\section*{Substrate current of a p-channel transistor from one exponential field mode}

\subsection*{Signs, currents and the ionisation integral}

I work with a p-channel transistor and write all voltages, fields and currents as magnitudes. Holes drift from source to drain along $x$. The saturation voltage is $V_{\mathrm{DSsat}}$, written $V_{\mathrm{Dsat}}$ below, and the voltage that drops beyond the saturation point is
\begin{equation}
V = V_{\mathrm{DS}}-V_{\mathrm{Dsat}} > 0 .
\end{equation}

The premises about ionisation are these. A hole creates $\alpha$ electron--hole pairs per unit length, and $\alpha$ depends on the field at the same point:
\begin{equation}
\alpha(E)=A\,e^{-B/E}. \label{alpha}
\end{equation}
Here $A$ and $B$ are the hole constants, an inverse length and a field. The created holes join the channel current and ionise in turn. The created electrons leave sideways into the n-type body, ionise nothing on the way, and make up the whole substrate current $I_{\mathrm{sub}}$.

With these premises the hole current $I_p(x)$ obeys
\begin{equation}
\frac{dI_p}{dx}=\alpha\,I_p .
\end{equation}
It starts as the source current $I_S$ and arrives as the drain current $I_D$. I integrate over the channel and define the ionisation integral
\begin{equation}
M=\int \alpha\bigl(E(x)\bigr)\,dx ,\qquad I_D=I_S\,e^{M}.
\end{equation}
Charge balance at the terminals gives $I_{\mathrm{sub}}=I_D-I_S$, so
\begin{equation}
\frac{I_{\mathrm{sub}}}{I_D}=1-e^{-M}. \label{terminal}
\end{equation}
For $M>0$ the right side lies between $M-M^2/2$ and $M$. Weak multiplication means $M\ll1$, and then the current ratio equals $M$ to leading order. What remains is to find $M$ for a given field.

\subsection*{The smallest field model: one mode}

Let $w(x)$ be the voltage dropped between the saturation point and $x$, so that $E=dw/dx$. I take the linear channel equation
\begin{equation}
\frac{d^2w}{dx^2}=\frac{w}{l^2} \label{channel}
\end{equation}
as a premise, with a screening length $l$ that does not depend on bias. Its solutions are built from two modes, $e^{x/l}$ and $e^{-x/l}$. With no mode there is no field, so one mode is the smallest choice. I keep the one that grows towards the drain, put the drain at $x=0$, and let the channel extend to $x\to-\infty$:
\begin{equation}
w=V e^{x/l},\qquad E=E_m e^{x/l},\qquad E_m=\frac{V}{l}. \label{onemode}
\end{equation}
In this model the field vanishes far from the drain, which is the case $E_{\mathrm{sat}}=0$ of the two-mode problem treated further down. The peak field is $V/l$ without any approximation.

I call the ratio of the ionisation field to the peak field
\begin{equation}
u=\frac{B}{E_m}=\frac{Bl}{V}.
\end{equation}
In the ionisation integral I substitute $y=B/E=u\,e^{-x/l}$. Then $dx=-l\,dy/y$, the drain maps to $y=u$, and the far channel maps to $y\to\infty$. The result is a closed form:
\begin{equation}
M=A\int_{-\infty}^{0}e^{-u e^{-x/l}}\,dx
 =A\,l\int_u^\infty\frac{e^{-y}}{y}\,dy
 =A\,l\,E_1(u), \label{closed}
\end{equation}
where $E_1$ is the exponential integral. Together with (\ref{terminal}) this solves the one-mode model for any $u>0$.

\subsection*{Where $M_0$ is the exact ionisation integral}

The law I want to compare with is
\begin{equation}
M_0=\frac{A}{B}\,\bigl(V_{\mathrm{DS}}-V_{\mathrm{Dsat}}\bigr)
\exp\!\left(-\frac{Bl}{V_{\mathrm{DS}}-V_{\mathrm{Dsat}}}\right)
=A\,l\,\frac{e^{-u}}{u}. \label{law}
\end{equation}
I look for an ionisation coefficient that gives $M_0$ with no remainder in the same one-mode field. Since $dx=l\,dE/E$, I need a function whose integral over $dE/E$ is $(E/B)\,e^{-B/E}$. Differentiation gives
\begin{equation}
\frac{d}{dE}\left[\frac{E}{B}\,e^{-B/E}\right]
=\frac1E\left(1+\frac EB\right)e^{-B/E}. \label{derivative}
\end{equation}
The bracket vanishes as $E\to0$. Hence the companion coefficient
\begin{equation}
\tilde\alpha(E)=A\left(1+\frac EB\right)e^{-B/E} \label{companion}
\end{equation}
has the ionisation integral
\begin{equation}
\int_{-\infty}^{0}\tilde\alpha\,dx
=A\,l\int_0^{E_m}\left(1+\frac EB\right)e^{-B/E}\,\frac{dE}{E}
=A\,l\,\frac{E_m}{B}\,e^{-B/E_m}=M_0 .
\end{equation}
So one mode with the coefficient (\ref{companion}) has the ionisation integral $M_0$ exactly, at any ratio of $E_m$ to $B$.

The step back to the coefficient (\ref{alpha}) is now short. At each point left of the drain $0<E<E_m$, and therefore
\begin{equation}
\alpha<\tilde\alpha<\left(1+\frac1u\right)\alpha .
\end{equation}
I integrate this over the channel and get $M<M_0<(1+1/u)M$, or
\begin{equation}
\frac{u}{u+1}<\frac{M}{M_0}<1. \label{bounds}
\end{equation}
As $u\to\infty$, which is $E_m\ll B$, both ends tend to 1. This proves the law to leading order for one mode, and it fixes the sign of the error: in this model $M_0$ is larger than $M$, by a fraction smaller than $1/u$.

\subsection*{What the prefactor means}

Let $s=-x$ be the distance from the drain. Because $e^{s/l}\ge1+s/l$, the local coefficient satisfies
\begin{equation}
\alpha=A\,e^{-u e^{s/l}}\le A\,e^{-u}\,e^{-s/\lambda},\qquad
\lambda=\frac lu=\frac VB .
\end{equation}
The integral of the right side is $A e^{-u}\lambda=M_0$. I therefore read the law as the coefficient at the drain, $\alpha(E_m)$, times an effective ionisation length $V/B$. For $u>1$ this length is shorter than $l$ by the factor $u$. For weak multiplication, the part of all pairs that is created within one length $\lambda$ of the drain is, from (\ref{closed}),
\begin{equation}
f=1-\frac{E_1\!\left(u\,e^{1/u}\right)}{E_1(u)} .
\end{equation}

\subsection*{Numbers for the one-mode model}

I use a model transistor with assumed hole constants $A=$ 0.2 nm$^{-1}$ and $B=$ 0.2 V/nm, and an assumed screening length $l=$ 100 nm. The saturation voltage is set to 1 V and the drain voltage takes three values. All results below belong to this model.

\begin{center}
\begin{tabular}{cccccc}
$V_{\mathrm{DS}}$ (V) & $u$ & $10^3M$ & $10^3(1-e^{-M})$ & $10^3M_0$ & $M/M_0$\\
\hline
3 & 10 & 0.0831 & 0.0831 & 0.0908 & 0.916\\
4 & 6.67 & 3.37 & 3.36 & 3.82 & 0.882\\
5 & 5 & 23.0 & 22.7 & 27.0 & 0.852
\end{tabular}
\end{center}

The third column is the closed form (\ref{closed}), the fourth is the current ratio (\ref{terminal}), and the fifth is the law (\ref{law}). Each $M/M_0$ lies inside the bounds (\ref{bounds}). The ratio moves towards 1 as the drain voltage is lowered, because $u$ grows.

At $V_{\mathrm{DS}}=$ 4 V the peak field is 0.0300 V/nm and the effective length is $\lambda=$ 15 nm. To leading order in $M$, a fraction $f=$ 0.703 of the pairs is created within this distance of the drain, so more than half of the substrate current comes from there.

\subsection*{Reading $Bl$ from a slope}

The law says that $\ln(M/V)$ is a straight line in $1/V$ with slope $-Bl$. The one-mode model lets me check what slope the closed form gives. From (\ref{closed}), $M/V=(A/B)\,u\,E_1(u)$. With $R=M/M_0=u\,e^{u}E_1(u)$ the derivative is
\begin{equation}
\frac{d}{du}\ln\bigl[u\,E_1(u)\bigr]=\frac1u-\frac{e^{-u}}{u\,E_1(u)}
=\frac1u-\frac1R. \label{slope}
\end{equation}
By (\ref{bounds}), $1/R$ lies between $1$ and $1+1/u$. The derivative therefore lies between $-1$ and $-1+1/u$. Since $u=Bl/V$, the apparent value of $Bl$, read as minus the slope against $1/V$, obeys
\begin{equation}
Bl\left(1-\frac1u\right)<(Bl)_{\mathrm{app}}<Bl .
\end{equation}
For a straight line through two biases the same bounds hold with the smaller of the two $u$, by the mean value theorem.

With the lowest and the highest drain voltage of the table I get
\begin{equation}
(Bl)_{\mathrm{app}}=-\frac{\ln(M_1/V_1)-\ln(M_3/V_3)}{1/V_1-1/V_3},
\end{equation}
where the indexes count the rows and the logarithms refer to one common unit of voltage. The value is 19.7 V, while the parameters of the model give $Bl=$ 20 V. The slope underestimates $Bl$ by 1.4 percent here.

\subsection*{The general statement: both modes}

Now I restore the second mode. The saturation point is at $x=0$, where $w=0$ and the field is $E_{\mathrm{sat}}>0$. The solution of (\ref{channel}) is
\begin{equation}
w=l\,E_{\mathrm{sat}}\sinh\frac xl,\qquad
E=E_{\mathrm{sat}}\cosh\frac xl=\sqrt{E_{\mathrm{sat}}^2+\frac{w^2}{l^2}} .
\end{equation}
The drain sits where $w=V$, and the peak field there is $\sqrt{E_{\mathrm{sat}}^2+V^2/l^2}$. I keep $u=Bl/V$ and introduce
\begin{equation}
\varepsilon=\frac{E_{\mathrm{sat}}\,l}{V},\qquad t=\frac wV,\qquad h(t)=\sqrt{\varepsilon^2+t^2}.
\end{equation}
With $dx=dw/E$ the ionisation integral for the coefficient (\ref{alpha}) becomes
\begin{equation}
M_2=A\,l\,J(u,\varepsilon),\qquad
J=\int_0^1\frac{e^{-u/h(t)}}{h(t)}\,dt . \label{twomode}
\end{equation}
For $\varepsilon=0$ the substitution $y=u/t$ turns $J$ into $E_1(u)$, and the one-mode result returns.

\paragraph{Lower bound.} The function $e^{-u/h}/h$ increases with $h$ as long as $h\le u$. I require $\sqrt{1+\varepsilon^2}\le u$, so that this holds on the whole range. Since $h(t)\ge t$, it follows that $J\ge E_1(u)$.

\paragraph{Upper bound.} For $t\ge1/2$,
\begin{equation}
\frac1t-\frac1h=\frac{\varepsilon^2}{t\,h\,(h+t)}\le\frac{\varepsilon^2}{2t^3}\le4\varepsilon^2 ,
\end{equation}
so the integrand is at most $e^{4u\varepsilon^2}e^{-u/t}/t$. This part of the range contributes no more than $e^{4u\varepsilon^2}E_1(u)$. For $t<1/2$ the integrand is at most its value at $t=1/2$, which is no larger than $2\,e^{4u\varepsilon^2}e^{-2u}$. The length of this part is $1/2$. Together,
\begin{equation}
E_1(u)\le J\le e^{4u\varepsilon^2}\left[E_1(u)+e^{-2u}\right]. \label{sandwich}
\end{equation}

I divide by $e^{-u}/u$ and use (\ref{bounds}):
\begin{equation}
\frac{u}{u+1}<\frac{M_2}{M_0}<e^{4u\varepsilon^2}\left(1+u\,e^{-u}\right).
\end{equation}
Both ends tend to 1 when $u\to\infty$ and $u\varepsilon^2\to0$. With weak multiplication added, the general statement reads
\begin{equation}
\frac{I_{\mathrm{sub}}}{I_D}\simeq\frac AB\,(V_{\mathrm{DS}}-V_{\mathrm{Dsat}})\,
\exp\!\left(-\frac{Bl}{V_{\mathrm{DS}}-V_{\mathrm{Dsat}}}\right),
\end{equation}
\begin{equation}
M_2\ll1,\qquad \frac Vl\ll B,\qquad B\,E_{\mathrm{sat}}^2\ll\left(\frac Vl\right)^3 . \label{conditions}
\end{equation}
The last two conditions together imply $E_{\mathrm{sat}}\ll V/l$, because $\varepsilon^2=(u\varepsilon^2)/u$.

\subsection*{Why $E_{\mathrm{sat}}\ll E_m$ does not suffice}

I hold $u\varepsilon^2=k$ fixed and let $u\to\infty$. Then $\varepsilon\to0$, so the saturation field is small against the peak field, yet the third condition in (\ref{conditions}) is not met. With $t=1-s/u$, where $s$ is now a pure number,
\begin{equation}
u\,e^{u}J=\int_0^u\frac{e^{\,u-u/h}}{h}\,ds,\qquad
u-\frac uh\;\longrightarrow\;\frac k2-s,\qquad h\longrightarrow1 .
\end{equation}
For $t\ge1/2$ the integrand is bounded by $2e^{4k-s}$, because $1/t\ge2-t$. The part with $t<1/2$ contributes at most $u\,e^{4k-u}$, which vanishes in the limit. By dominated convergence
\begin{equation}
\frac{M_2}{M_0}\longrightarrow e^{k/2}. \label{limit}
\end{equation}
The law thus misses a constant factor unless $k\to0$. The factor comes from the exponent: a small relative change of the peak field is multiplied by the large number $u$.

\subsection*{Numbers for both modes}

I take the middle bias, $V_{\mathrm{DS}}=$ 4 V, and two assumed saturation fields, 0.003 V/nm and 0.01 V/nm. The integral (\ref{twomode}) is evaluated numerically.

\begin{center}
\begin{tabular}{ccccc}
$E_{\mathrm{sat}}$ (V/nm) & $\varepsilon$ & $u\varepsilon^2$ & $10^3M_2$ & $M_2/M_0$\\
\hline
0 (one mode) & 0 & 0 & 3.37 & 0.882\\
0.003 & 0.100 & 0.0667 & 3.52 & 0.922\\
0.01 & 0.333 & 0.741 & 5.34 & 1.40
\end{tabular}
\end{center}

For the smaller saturation field the law still lies above $M_2$, as it does with one mode. For the larger one it lies below. The two errors have opposite signs: the finite value of $E_m/B$ lowers $M_2/M_0$, and the second mode raises it. A ratio near 1 at a single bias therefore does not prove that the conditions (\ref{conditions}) hold.

The ratio $M_2/M_0$ is plotted against the drain voltage for one mode and for the two saturation fields, with $B=$ 0.2 V/nm, $l=$ 100 nm and $V_{\mathrm{Dsat}}=$ 1 V held fixed. As the drain voltage is lowered, the one-mode curve approaches 1 from below, while the two curves with a saturation field cross 1 and keep rising. The crossing lies at a higher drain voltage for the larger saturation field.

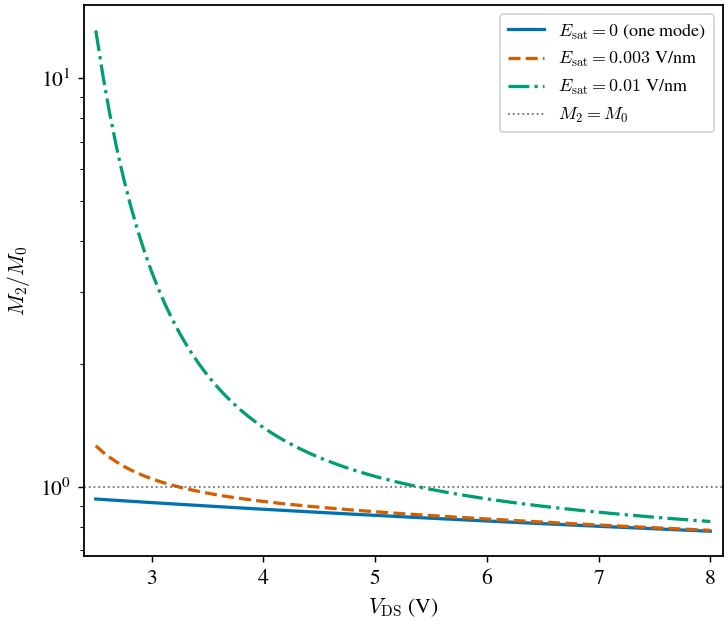

The comparison comes down to three statements. One growing mode gives $M=A\,l\,E_1(Bl/V)$ in closed form. The same mode with the companion coefficient (\ref{companion}) has exactly $M_0$ as its ionisation integral. Both modes with the coefficient (\ref{alpha}) give the law to leading order under the conditions (\ref{conditions}).